# What a Richardson plot measures

## Statement

A Schottky contact on an n-type semiconductor carries thermionic emission current of density

$$J=A^*T^2\exp\left(-\frac{q\phi_b}{kT}\right)\left[\exp\left(\frac{qV}{kT}\right)-1\right],\qquad J_0=A^*T^2\exp\left(-\frac{q\phi_b}{kT}\right).$$

Here $q>0$ is the elementary charge, $k$ the Boltzmann constant, $\phi_b$ the barrier in volts, and $V$ the bias, positive in the forward direction. The premises are that $V$ drops entirely across the junction, that $A^*$ depends on neither $T$ nor $V$, and that $\phi_b$ is a differentiable function of $T$. In $J_0$ the barrier is taken at zero bias.

The Richardson plot shows $Y=\ln[J_0/(A_1T^2)]$ against $1/T$, where $A_1$ = 1 A cm⁻² K⁻² makes the argument a pure number. Its slope defines the slope energy $E_R=-k\,dY/d(1/T)$. The tangent to the plot, extended to $1/T=0$, has the intercept $Y_\infty=\ln(A_R/A_1)$, which defines the apparent Richardson constant $A_R$.

**General barrier.**

$$E_R=q\left(\phi_b-T\frac{d\phi_b}{dT}\right),\qquad A_R=A^*\exp\left(-\frac{q}{k}\frac{d\phi_b}{dT}\right).$$

**Linear barrier.** If $\phi_b=\phi_0-\alpha T$ in the measured range, the plot is a straight line with

$$E_R=q\phi_0,\qquad A_R=A^*\exp\left(\frac{q\alpha}{k}\right).$$

The quantity $\phi_0$ is the linear law extended to $T=0$. The law need not hold down to that temperature.

**Fixed forward bias.** The plot of $\ln\{J/(A_1T^2[1-\exp(-qV/kT)])\}$ at constant $V>0$ has the slope energy

$$E_V=q\left[\phi_b(V,T)-T\left(\frac{\partial\phi_b}{\partial T}\right)_V-V\right].$$

This reduces to $q[\phi_b(V)-V]$ when the barrier does not depend on temperature.

**Tangent rule.** Draw $\phi_b$ against $T$ and lay the tangent at the temperature of measurement. Its height at $T=0$ is $E_R/q$, and its steepness sets $A_R/A^*$.

## Proof

Put $u=1/T$. Then $Y=\ln(A^*/A_1)-(q/k)\,u\,\phi_b$. Since $dT/du=-T^2$,

$$\frac{dY}{du}=-\frac{q}{k}\left(\phi_b+u\frac{d\phi_b}{du}\right)=-\frac{q}{k}\left(\phi_b-T\frac{d\phi_b}{dT}\right).$$

Multiplication by $-k$ gives $E_R$. The intercept of the tangent is

$$Y_\infty=Y-u\frac{dY}{du}=\ln\frac{A^*}{A_1}-\frac{q}{k}\frac{d\phi_b}{dT},$$

which gives $A_R$. For the linear barrier $d\phi_b/dT=-\alpha$, so $\phi_b-T\,d\phi_b/dT=\phi_0$. Neither result then depends on $T$, and the plot is straight.

For fixed forward bias, write $\exp(qV/kT)-1=\exp(qV/kT)\,[1-\exp(-qV/kT)]$. Dividing $J$ by $T^2$ and by the last bracket leaves $A^*\exp[-q(\phi_b-V)/kT]$. The derivation above applies with $\phi_b-V$ in place of $\phi_b$. Because $V$ is constant, its temperature derivative vanishes, and $E_V$ follows.

Two consequences hold for the linear barrier. First, all pairs $(A^*,\alpha)$ with the same product $A^*\exp(q\alpha/k)$ and the same $\phi_0$ give the same line, so the plot alone cannot separate $A^*$ from $\alpha$. Second, if $A^*$ is known independently, the barrier at temperature $T$ is recovered from

$$\phi_b(T)=\frac{E_R}{q}-\frac{kT}{q}\ln\frac{A_R}{A^*}.$$

## Reference contact: a model of Au/n-Ge

The reference temperature is $T_r$ = 300 K. The model contact has an assumed barrier $\phi_b(T_r)$ = 0.6 V, an assumed coefficient $\alpha$ = 0.3 mV/K and an assumed constant $A^*$ = 100 A cm⁻² K⁻². The linear law gives $\phi_0=\phi_b(T_r)+\alpha T_r$ = 0.690 V.

| $T$ (K) | $\phi_b$ (V) | $J_0$ (A cm⁻²) |
|---|---|---|
| 280 | 0.606 | 9.701 × 10⁻⁵ |
| 300 | 0.6 | 7.494 × 10⁻⁴ |
| 320 | 0.594 | 0.004521 |

The line through the first and last points has a slope energy of 0.690 eV and an apparent Richardson constant of 3250 A cm⁻² K⁻². The first number is $q\phi_0$. The second exceeds $A^*$ by the factor $\exp(q\alpha/k)$ = 32.5. The intercept is $Y_\infty$ = 8.09.

The compiled band gap of Ge is 0.66 eV at 300 K (Wing 2021). The model's slope energy lies above this gap, while its barrier at the same temperature lies below it. A slope energy larger than the gap therefore does not imply a barrier larger than the gap.

## Questions of response

Each question changes one condition and asks for the sign and size of the change in $E_R$ and $Y_\infty$. Unless a question says otherwise, everything else stays as in the reference contact.

### 1. The barrier falls twice as fast with temperature

*Question.* The coefficient rises from 0.3 to an assumed 0.6 mV/K, while the barrier at $T_r$ stays the same. What happens to the line?

*Reasoning.* The tangent to $\phi_b(T)$ keeps its height at $T_r$ but becomes steeper. It therefore meets the axis $T=0$ at a greater height, and the slope energy rises. Since $J_0(T_r)$ has not changed, the Richardson line turns about its point at $1/T_r$. A steeper line through that point has a higher intercept.

*Calculation.* With $\Delta\alpha$ the increase of the coefficient,

$$\Delta E_R=qT_r\,\Delta\alpha,\qquad \Delta Y_\infty=\frac{q\,\Delta\alpha}{k}.$$

The slope energy rises by 90.0 meV to 0.780 eV, and the intercept rises by 3.48. The barrier at $T_r$ has not moved at all.

The answer depends on what is held fixed. If $\phi_0$ is held instead of $\phi_b(T_r)$, the tangent pivots about its end at $T=0$. The slope energy then stays the same, the intercept rises by the same 3.48, and $J_0$ grows at every temperature by the factor $\exp(q\,\Delta\alpha/k)$ = 32.5.

The line for larger $\alpha$ with $\phi_b(T_r)$ held crosses the reference line at $1/T_r$, whereas the line with $\phi_0$ held runs parallel to the reference. The plot shows $Y$ against $1/T$, with the straight lines extended to $1/T=0$, for $\alpha$ = 0.3 mV/K in the reference contact and 0.6 mV/K in the other two cases, all with $A^*$ = 100 A cm⁻² K⁻². Both lines for the larger coefficient meet at the same intercept, above that of the reference.

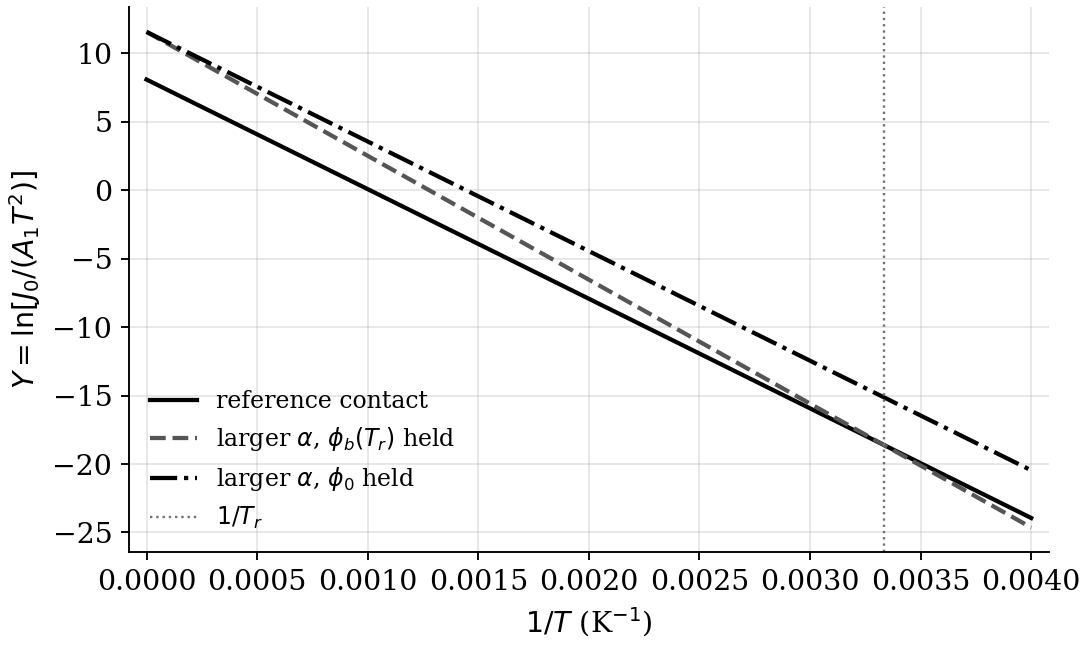

### 2. The fixed forward bias is raised

*Question.* The current is plotted at fixed forward bias, with the bracket $1-\exp(-qV/kT)$ divided out. The bias is raised from 0.1 V to 0.2 V. The barrier follows $\phi_b=\phi_0-\alpha T+\gamma V$ with an assumed $\gamma$ = 0.05. How does the slope energy respond?

*Reasoning.* Forward bias raises the electrons of the semiconductor towards the barrier top, so they have less energy left to gain. The slope energy falls. The barrier itself rises by the fraction $\gamma$ of the added bias, so the fall is smaller than $q\,\Delta V$. The temperature coefficient of the barrier is unchanged, and with it the intercept.

*Calculation.* The result for fixed bias gives

$$E_V=q[\phi_0-(1-\gamma)V],\qquad \Delta E_V=-(1-\gamma)\,q\,\Delta V,\qquad \Delta Y_\infty=0.$$

The slope energy falls by 95.0 meV, from 0.595 eV to 0.500 eV.

The ideality factor $n$ may be defined at constant temperature by

$$\frac1n=\frac{kT}{q}\frac{\partial}{\partial V}\ln\frac{J}{1-\exp(-qV/kT)}.$$

For this barrier $1/n=1-\gamma$. The fall of the slope energy per unit of $q\,\Delta V$ is thus $1/n$, and a set of fixed-bias plots gives the same $n$ as the current-voltage curve.

### 3. The bracket is not divided out

*Question.* At the fixed bias of 0.1 V, $\ln[J/(A_1T^2)]$ is plotted directly. How do slope energy and intercept differ from those of the corrected plot?

*Reasoning.* The factor $1-\exp(-qV/kT)$ now remains in the plotted quantity. At constant $V$ the ratio $qV/kT$ falls as the contact warms, and so does this factor. The plotted quantity therefore grows less steeply with temperature, and the slope energy is lower.

*Calculation.* With $z=qV/kT$, differentiation of $\ln(1-e^{-z})$ with respect to $1/T$ gives

$$\Delta E=-\frac{qV}{e^{z}-1},\qquad \Delta Y_\infty=\ln(1-e^{-z})-\frac{z}{e^{z}-1}.$$

Both expressions are negative. At $T_r$ the slope energy is lower by 2.13 meV and the intercept of the tangent by 0.104. As $V\to0$ the reduction of the slope energy tends to $kT$, which is 25.9 meV at $T_r$. This limit agrees with the small-bias law $J=J_0\,qV/kT$, whose additional factor $1/T$ lowers the slope energy by $kT$.

### 4. Part of the contact does not conduct

*Question.* A fraction $f$ = 0.25 of the nominal area carries the current, at every temperature, but the nominal area is still used to form the current density. Which readings change?

*Reasoning.* Every value of $J_0$ is multiplied by the same number. The plot moves down without turning. The slope energy stays the same and the intercept falls.

*Calculation.*

$$\Delta E_R=0,\qquad \Delta Y_\infty=\ln f.$$

The intercept falls by 1.39. A barrier computed at one temperature from $\phi_1=(kT/q)\ln(A^*T^2/J_0)$ does respond. It rises by $(kT/q)\ln(1/f)$, which is 35.8 mV at $T_r$. The barrier recovered from the slope, the intercept and a known $A^*$ rises by the same amount, because $A_R$ has been multiplied by $f$.

### 5. The interface field is raised in reverse bias

*Question.* Reverse currents are measured with the interface field $F$ held at one value for all temperatures, by adjusting $V$ at each of them. Each current is divided by its own factor $\exp(qV/kT)-1$. The field is raised from 10000 V/cm to 40000 V/cm. The barrier is a field-free barrier, linear in $T$, less the image-force lowering. How does the plot respond?

*Reasoning.* The field pulls the barrier top down. The lowering is the same at every temperature if the permittivity is, which is taken as a premise here. The curve $\phi_b(T)$ then shifts down without change of steepness. The slope energy falls, and the intercept stays the same.

*Calculation.* An electron at distance $x$ from the metal is attracted by its image at distance $2x$ with the force $q^2/[4\pi\varepsilon(2x)^2]$. Integration from $x$ to infinity gives the image energy $-q^2/(16\pi\varepsilon x)$. Adding the field energy $-qFx$ gives a profile with its maximum at

$$x_m=\sqrt{\frac{q}{16\pi\varepsilon F}},$$

and the maximum lies below the field-free barrier by $q\,\delta$, where

$$\delta=2Fx_m=\sqrt{\frac{qF}{4\pi\varepsilon}}.$$

Hence

$$\Delta E_R=-q[\delta(F_2)-\delta(F_1)],\qquad \Delta Y_\infty=0.$$

With the compiled static dielectric constant of Ge, 16.2 at 300 K (Ioffe Institute), the lowering grows from 9.43 mV to 18.9 mV. The fourfold field doubles it, as the square root requires. The slope energy falls by 9.43 meV. At $T_r$ the current, divided by its bias factor, grows by the factor 1.44.

### 6. The measurement moves to a warmer range

*Question.* The barrier is now slightly curved,

$$\phi_b=\phi_b(T_r)-\alpha(T-T_r)-\tfrac12\beta(T-T_r)^2,$$

with an assumed $\beta$ = 5 × 10⁻⁷ V K⁻². The tangent to the Richardson plot is taken at 340 K instead of 300 K. Does the slope energy follow the barrier downwards?

*Reasoning.* It does not. The curve $\phi_b(T)$ bends downwards, so its tangent becomes steeper as the contact warms. For such a curve, the tangent at the higher temperature meets the axis $T=0$ at a greater height. The slope energy rises while the barrier falls. The steeper tangent also raises the intercept.

*Calculation.* Differentiating the general result for $E_R$ gives

$$\frac{dE_R}{dT}=-qT\frac{d^2\phi_b}{dT^2}=q\beta T.$$

Integration from $T_r$ to $T$ gives

$$\Delta E_R=\tfrac12q\beta(T^2-T_r^2),\qquad \Delta Y_\infty=\frac{q\beta}{k}(T-T_r).$$

The slope energy rises by 6.40 meV and the intercept by 0.232. Over the same interval the barrier falls by 12.4 mV.

## Summary of the responses

The values belong to the model contact. A positive sign means an increase.

| Change | Slope energy (meV) | Intercept |
|---|---|---|
| 1. Larger $\alpha$, $\phi_b(T_r)$ held | +90.0 | +3.48 |
| 1. Larger $\alpha$, $\phi_0$ held | 0 | +3.48 |
| 2. Larger fixed forward bias | −95.0 | 0 |
| 3. Bracket left in the plot | −2.13 | −0.104 |
| 4. Smaller conducting area | 0 | −1.39 |
| 5. Larger interface field | −9.43 | 0 |
| 6. Warmer range, curved barrier | +6.40 | +0.232 |